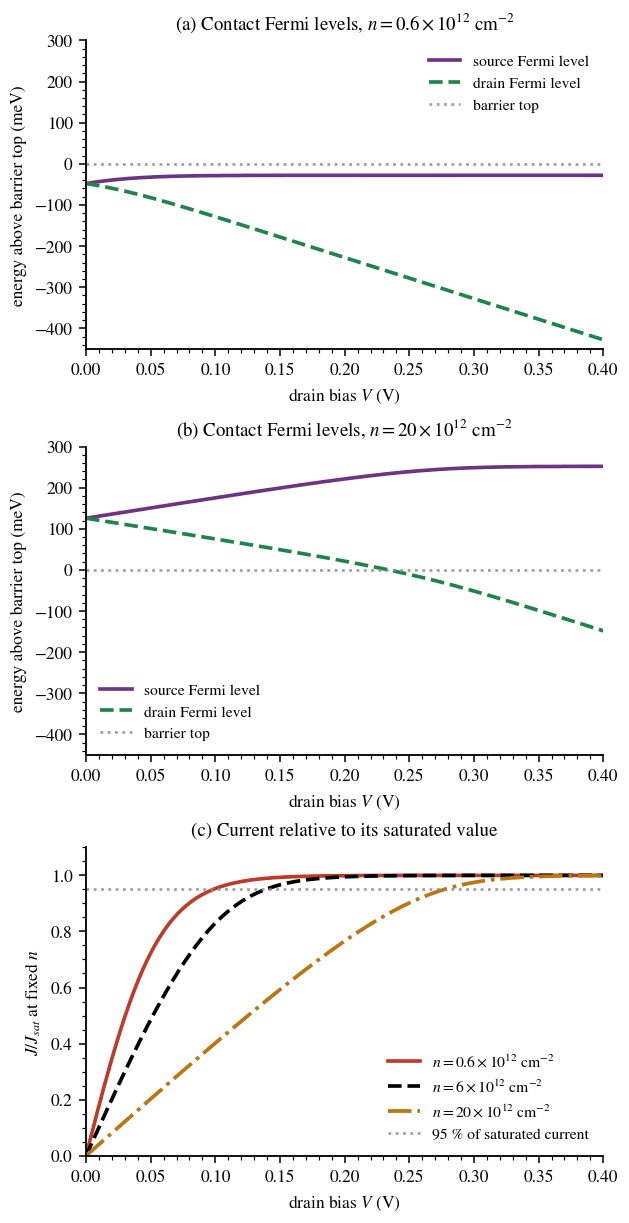

> *I have 0.2 V across a short transistor channel at 300 K. Can I just use the saturated current? How do I decide from these plots?*

Go to panel (c), draw a vertical line at 0.2 V and see how far each curve is below 1. For red and black the shortfall is 1 % or less, so ignore it. Orange reads 0.77: multiply the saturated current by that, or you'll be 30 % too high.

To estimate the voltage you need at another density $n$ (electrons per area at the top of the barrier), compare two scales.

**Thermal scale.** In panel (a) both Fermi levels start below the barrier top, so only the thermal tails cross. In the dilute limit $J/J_{sat}=\tanh(eV/2kT)$, which reaches 95 % at $3.7\,kT/e$. With $kT/e = 26$ mV that is about 0.095 V, close to where red meets the dotted line.

**Filling scale.** In panel (b) the levels start well above the barrier top, so the drain keeps sending electrons back until its level has sunk to the dotted line. With $n$ held fixed, every electron lost from the drain stream must be replaced from the source. A flat two-dimensional density of states then makes the two levels move apart symmetrically, each by $eV/2$. So read the height where the curves meet at the left edge and double it: you get roughly 0.25 V. The green curve crosses zero slightly earlier, because thermal smearing bends it. Orange reaches 95 % a few hundredths of a volt after that crossing, once the drain's thermal tail has faded too.

So if the starting level is below the barrier top, budget about 0.1 V and forget filling. If it is many $kT$ above, filling sets the voltage and $kT$ is a modest correction. Black is in between, where both matter.

Before you apply this to a device: the curves are for an idealised channel with no scattering, one subband and fixed $n$. A fixed gate voltage doesn't hold $n$ constant, and $V$ excludes any voltage lost in the contacts. If your 0.2 V is measured at the terminals, subtract that loss first.